\section*{How much pure hydrogen sulfide dissociates in a sealed ampoule?}

A closed ampoule at 1300~K contains nothing but what came from pure $\mathrm{H_2S}$, and the pressure is 5~bar. Which fraction $x$ of the $\mathrm{H_2S}$ has split into $\mathrm{H_2}$ and $\mathrm{S_2}$, and which sulfur pressure results? I expect a cube-root law in $K^2/P$, but I cannot see how it follows. Does it matter whether the 5~bar is the pressure after dissociation or the pressure the undissociated gas would have?

\section*{Answer}

The fraction $x$ follows from
\begin{equation}
K^2=\frac{P}{P^\circ}\,\frac{x^3}{(1-x)^2(2+x)},
\label{eq:result}
\end{equation}
where $P$ is the total pressure after dissociation, $P^\circ=1$~bar is the standard pressure, and $K$ belongs to the reaction
\begin{equation}
\mathrm{H_2S}\rightleftharpoons\mathrm{H_2}+\tfrac{1}{2}\mathrm{S_2}.
\label{eq:reaction}
\end{equation}
For small $x$ this becomes your cube-root law, $x\simeq2^{1/3}(K^2P^\circ/P)^{1/3}$. It does matter which pressure is meant, and Problem 6 gives the equation for the other reading.

A number for $x$ needs a number for $K$. I use a model with an assumed standard reaction enthalpy $\Delta H^\circ=90$~kJ/mol and an assumed standard reaction entropy $\Delta S^\circ=50$~J/(mol\,K), both at 1300~K and per mole of $\mathrm{H_2S}$ dissociated. The model gives $x=0.145$ at a final pressure of 5~bar.

The premises throughout are these. The gas is ideal, at uniform temperature and in equilibrium. Its species are $\mathrm{H_2S}$, $\mathrm{H_2}$ and $\mathrm{S_2}$. Nothing condenses, and the wall neither takes up nor releases hydrogen or sulfur. The problems below build the result step by step.

\subsection*{Problem 1: from the fraction to the partial pressures}

Start with an amount $n_0$ of $\mathrm{H_2S}$ and let the fraction $x$ dissociate. Express the three partial pressures by $x$ and the total pressure $P$.

\textbf{Solution.} By reaction \eqref{eq:reaction}, each mole of $\mathrm{H_2S}$ that disappears leaves one mole of $\mathrm{H_2}$ and half a mole of $\mathrm{S_2}$. The amounts are therefore
\begin{equation}
n_{\mathrm{H_2S}}=n_0(1-x),\qquad n_{\mathrm{H_2}}=n_0x,\qquad n_{\mathrm{S_2}}=\tfrac12 n_0x,
\label{eq:amounts}
\end{equation}
and their sum is
\begin{equation}
n=n_0\left(1+\frac x2\right)=\frac{n_0}{2}(2+x).
\label{eq:total}
\end{equation}
In an ideal mixture each partial pressure is the mole fraction times $P$:
\begin{equation}
P_{\mathrm{H_2S}}=\frac{2(1-x)}{2+x}P,\qquad
P_{\mathrm{H_2}}=\frac{2x}{2+x}P,\qquad
P_{\mathrm{S_2}}=\frac{x}{2+x}P.
\label{eq:partials}
\end{equation}
The three numerators add up to $2+x$, so the partial pressures add up to $P$. Moreover $P_{\mathrm{S_2}}=P_{\mathrm{H_2}}/2$, which expresses that all hydrogen and sulfur came from $\mathrm{H_2S}$. This relation is what the word ``pure'' contributes: it leaves one unknown, $x$, instead of two.

\subsection*{Problem 2: the equilibrium condition}

Derive the relation between the partial pressures at equilibrium for fixed $T$ and $P$.

\textbf{Solution.} At fixed temperature and pressure the Gibbs energy $G$ is a minimum, and its change is $dG=\sum_i\mu_i\,dn_i$. From \eqref{eq:amounts}, an increase $dx$ changes the amounts by $-n_0\,dx$, $+n_0\,dx$ and $+\frac12n_0\,dx$. Hence
\begin{equation}
\frac{1}{n_0}\frac{dG}{dx}=\mu_{\mathrm{H_2}}+\tfrac12\mu_{\mathrm{S_2}}-\mu_{\mathrm{H_2S}}.
\label{eq:slope}
\end{equation}
The chemical potential of an ideal gas is $\mu_i=\mu_i^\circ+RT\ln(P_i/P^\circ)$. Inserting it and collecting the standard terms in $\Delta G^\circ=\mu^\circ_{\mathrm{H_2}}+\frac12\mu^\circ_{\mathrm{S_2}}-\mu^\circ_{\mathrm{H_2S}}$ gives
\begin{equation}
\frac{1}{n_0}\frac{dG}{dx}=\Delta G^\circ+RT\ln\left[\frac{P_{\mathrm{H_2}}}{P_{\mathrm{H_2S}}}\left(\frac{P_{\mathrm{S_2}}}{P^\circ}\right)^{1/2}\right].
\label{eq:slope2}
\end{equation}
The slope vanishes when
\begin{equation}
\frac{P_{\mathrm{H_2}}}{P_{\mathrm{H_2S}}}\left(\frac{P_{\mathrm{S_2}}}{P^\circ}\right)^{1/2}=K,
\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:massaction}
\end{equation}
The constant depends on how the reaction is written. If all coefficients in \eqref{eq:reaction} are doubled, the standard Gibbs energy doubles too, and the constant is $K^2$. Here $K$ keeps the meaning given by \eqref{eq:reaction}.

\subsection*{Problem 3: the law for $x$, its root and its pressure dependence}

Derive \eqref{eq:result}. Show that it has one root between 0 and 1, that this root is the minimum of $G$, and that $x$ falls when $P$ rises at fixed $T$.

\textbf{Solution.} Write $q=P/P^\circ$. Equation \eqref{eq:partials} gives $P_{\mathrm{H_2}}/P_{\mathrm{H_2S}}=x/(1-x)$ and $P_{\mathrm{S_2}}/P^\circ=qx/(2+x)$. With these, \eqref{eq:massaction} reads
\begin{equation}
K=\frac{x}{1-x}\left(\frac{qx}{2+x}\right)^{1/2},
\end{equation}
and its square is
\begin{equation}
K^2=q\,f(x),\qquad f(x)=\frac{x^3}{(1-x)^2(2+x)},
\label{eq:law}
\end{equation}
which is \eqref{eq:result}.

For the root, take the logarithmic derivative of $f$:
\begin{equation}
\frac{d\ln f}{dx}=\frac3x+\frac2{1-x}-\frac1{2+x}=\frac{6}{x(1-x)(2+x)}.
\label{eq:logder}
\end{equation}
In the combined numerator, $3(1-x)(2+x)+2x(2+x)-x(1-x)$, all terms with $x$ cancel and 6 remains. The derivative is positive for $0<x<1$, and $f$ runs from 0 to infinity on this interval. Each positive $K^2/q$ is therefore reached once.

The bracket in \eqref{eq:slope2} is $\sqrt{qf}$, which also increases with $x$. The slope of $G$ is negative below the root and positive above it, so the root is the minimum.

For the pressure dependence, hold $T$ and with it $K$ fixed. Then $d\ln q+d\ln f=0$, and \eqref{eq:logder} gives
\begin{equation}
\frac{d\ln x}{d\ln P}=-\frac{(1-x)(2+x)}{6}.
\label{eq:exponent}
\end{equation}
The right side is negative, so compression suppresses dissociation. As $x\to0$ the exponent tends to $-1/3$.

\subsection*{Problem 4: the cube-root limit and its first correction}

Find $x$ for small $K^2/q$, including the next term. Does the leading term lie above or below the full root?

\textbf{Solution.} Define
\begin{equation}
u=2^{1/3}\left(\frac{K^2}{q}\right)^{1/3}=2^{1/3}\left(\frac{K^2P^\circ}{P}\right)^{1/3}.
\label{eq:u}
\end{equation}
Since $(1-x)^2(2+x)=2-3x+x^3$, the law \eqref{eq:law} becomes
\begin{equation}
x^3=u^3\left(1-\frac{3x}{2}+\frac{x^3}{2}\right).
\label{eq:cubicu}
\end{equation}
When $u\to0$, the root $x$ tends to 0 and the bracket to 1. Thus $x/u\to1$, which is the cube-root law.

The bracket equals 1 at $x=0$ and 0 at $x=1$, and its derivative $-\frac32(1-x^2)$ is negative in between. It therefore lies between 0 and 1, and $x<u$ for every positive $u$. The leading term overestimates the dissociation.

The step from the full law \eqref{eq:law} to its leading term $u$ is plotted here against the final total pressure, at 1300~K with the assumed $\Delta H^\circ=90$~kJ/mol and $\Delta S^\circ=50$~J/(mol\,K). On the logarithmic axes the cube-root law is a straight line that lies above the full root throughout, and the gap narrows as $P$ rises. The vertical line marks the 5~bar of your ampoule, where the two curves are already close but still distinct.

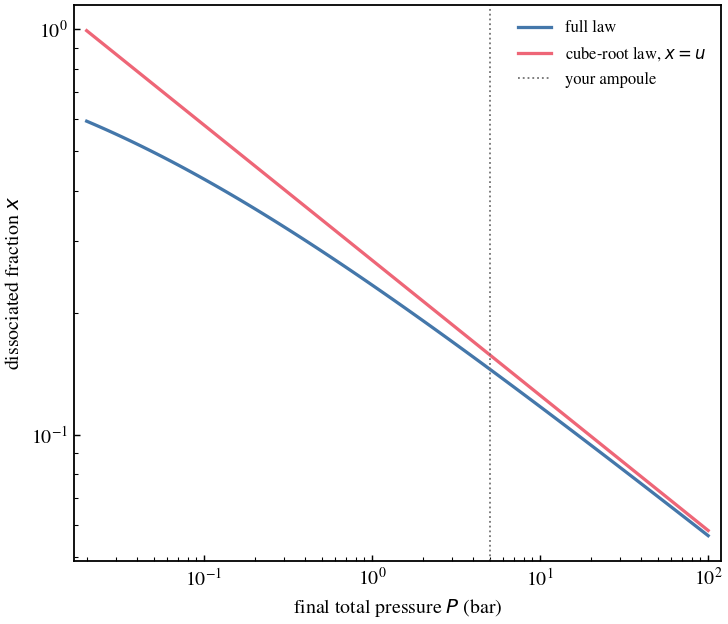

For the correction, insert $x=u+c_2u^2+c_3u^3+\dots$ into \eqref{eq:cubicu} and divide by $u^3$:
\begin{equation}
1+3c_2u+(3c_3+3c_2^2)u^2+\dots=1-\frac32u-\frac32c_2u^2+\dots
\end{equation}
The terms linear in $u$ give $c_2=-\frac12$. The quadratic terms then give $3c_3+\frac34=\frac34$, so $c_3=0$. The result is
\begin{equation}
x=u-\frac{u^2}{2}+O(u^4).
\label{eq:second}
\end{equation}

The sulfur pressure has its own limit. From \eqref{eq:partials}, $P_{\mathrm{S_2}}/P^\circ$ approaches $qu/2$, hence
\begin{equation}
\frac{P_{\mathrm{S_2}}}{P^\circ}\simeq\left(\frac{K^2q^2}{4}\right)^{1/3}.
\label{eq:sulfurlimit}
\end{equation}
In this limit the dissociated fraction falls as $P^{-1/3}$, while the sulfur pressure rises as $P^{2/3}$.

\subsection*{Problem 5: a closed formula}

Solve \eqref{eq:law} for $x$ without expansion when $q>K^2$.

\textbf{Solution.} Multiplying out gives $qx^3=K^2(2-3x+x^3)$. There is no quadratic term. With
\begin{equation}
b=\frac{K^2}{q-K^2}>0
\end{equation}
the equation is
\begin{equation}
x^3+3bx=2b.
\label{eq:depressed}
\end{equation}
Put $x=s-b/s$. The cube of this difference is $s^3-b^3/s^3-3bx$, so \eqref{eq:depressed} turns into
\begin{equation}
s^3-\frac{b^3}{s^3}=2b,
\end{equation}
a quadratic equation for $s^3$. Its positive solution gives
\begin{equation}
x=s-\frac bs,\qquad s=\left[b\left(1+\sqrt{1+b}\right)\right]^{1/3}.
\label{eq:closed}
\end{equation}
The left side of \eqref{eq:depressed} increases with $x$, so there is no second real root. It is 0 at $x=0$ and $1+3b>2b$ at $x=1$, so the root lies between 0 and 1.

\subsection*{Problem 6: what the closed ampoule changes}

A rigid ampoule of volume $V$ holds the amount $n_0$ of $\mathrm{H_2S}$. Let $P_{\mathrm f}=n_0RT/V$ be the pressure the gas would have at temperature $T$ without dissociation. Find the equation for $x$ in terms of $P_{\mathrm f}$.

\textbf{Solution.} At fixed $T$ and $V$ the Helmholtz energy $F$ is a minimum. Its change is again $dF=\sum_i\mu_i\,dn_i$, so condition \eqref{eq:massaction} is unchanged. Equation \eqref{eq:law} then holds in the ampoule too, provided $P$ is the final total pressure. That pressure follows from \eqref{eq:total}:
\begin{equation}
P=P_{\mathrm f}\left(1+\frac x2\right).
\label{eq:rise}
\end{equation}
Inserting it into \eqref{eq:law} cancels the factor $2+x$:
\begin{equation}
K^2=\frac{P_{\mathrm f}}{P^\circ}\,\frac{x^3}{2(1-x)^2}.
\label{eq:rigid}
\end{equation}
The right side increases from 0 to infinity on $0<x<1$, so there is again one root.

Now compare the two readings of one stated pressure. If it is $P_{\mathrm f}$, the final pressure is higher than stated by \eqref{eq:rise}, and by \eqref{eq:exponent} $x$ is smaller than if the stated value were the final pressure. For small $x$, let $u$ be formed with the stated pressure in both cases. Equation \eqref{eq:rigid} is then $x^3=u^3(1-x)^2$, and the expansion of Problem 4 gives
\begin{equation}
x=u-\frac{2u^2}{3}+O(u^3).
\label{eq:rigidsecond}
\end{equation}
Both readings share the cube-root law. By \eqref{eq:second} and \eqref{eq:rigidsecond} they part at second order, by $u^2/6$.

\subsection*{Problem 7: your ampoule}

Take 1300~K and 5~bar with the assumed $\Delta H^\circ$ and $\Delta S^\circ$ from above. Find $x$, the partial pressures and the filling, first with 5~bar as the final total pressure, then with 5~bar as $P_{\mathrm f}$.

\textbf{Solution.} The standard Gibbs energy is
\begin{equation}
\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ,
\end{equation}
which is 25~kJ/mol. Equation \eqref{eq:massaction} gives $K=0.0990$. Here $q=5$ exceeds $K^2$, so \eqref{eq:closed} applies.

\emph{Final pressure of 5~bar.} The three levels of the calculation are:

\begin{center}
\begin{tabular}{ll}
Formula & $x$ \\
\hline
cube-root law, $x\simeq u$ & 0.1576 \\
second order, $x\simeq u-u^2/2$ & 0.1452 \\
full law, equation \eqref{eq:closed} & 0.1453
\end{tabular}
\end{center}

The cube-root law is too high by 8.5\,\% of $x$, with the sign proved in Problem 4. The full value of $x$ and \eqref{eq:partials} give the gas composition:

\begin{center}
\begin{tabular}{ll}
Species & Partial pressure (bar) \\
\hline
$\mathrm{H_2S}$ & 3.98 \\
$\mathrm{H_2}$ & 0.677 \\
$\mathrm{S_2}$ & 0.339
\end{tabular}
\end{center}

The sulfur potential, defined as $RT\ln(P_{\mathrm{S_2}}/P^\circ)$, is −11.7 kJ/mol. The local pressure exponent from \eqref{eq:exponent} is −0.306.

To end at this pressure, the ampoule must be filled to $P_{\mathrm f}=P/(1+x/2)$, which is 4.66~bar referred to 1300~K. The corresponding amount of $\mathrm{H_2S}$ per volume, $n_0/V=P_{\mathrm f}/(RT)$, is 43.1~mol/m$^3$.

\emph{Undissociated pressure of 5~bar.} Now \eqref{eq:rigid} is the equation to solve, with $P_{\mathrm f}=5$~bar. Its root is $x=0.1423$, and \eqref{eq:rise} gives a final pressure of 5.36~bar. The fraction is smaller than in the first reading, as Problem 6 requires.

So use \eqref{eq:result} if the 5~bar is the pressure in the hot ampoule after dissociation, and \eqref{eq:rigid} if it was calculated from the amount of $\mathrm{H_2S}$ sealed in. The numbers belong to the model with the assumed enthalpy and entropy; the two equations hold for any $K$ under the premises stated at the start.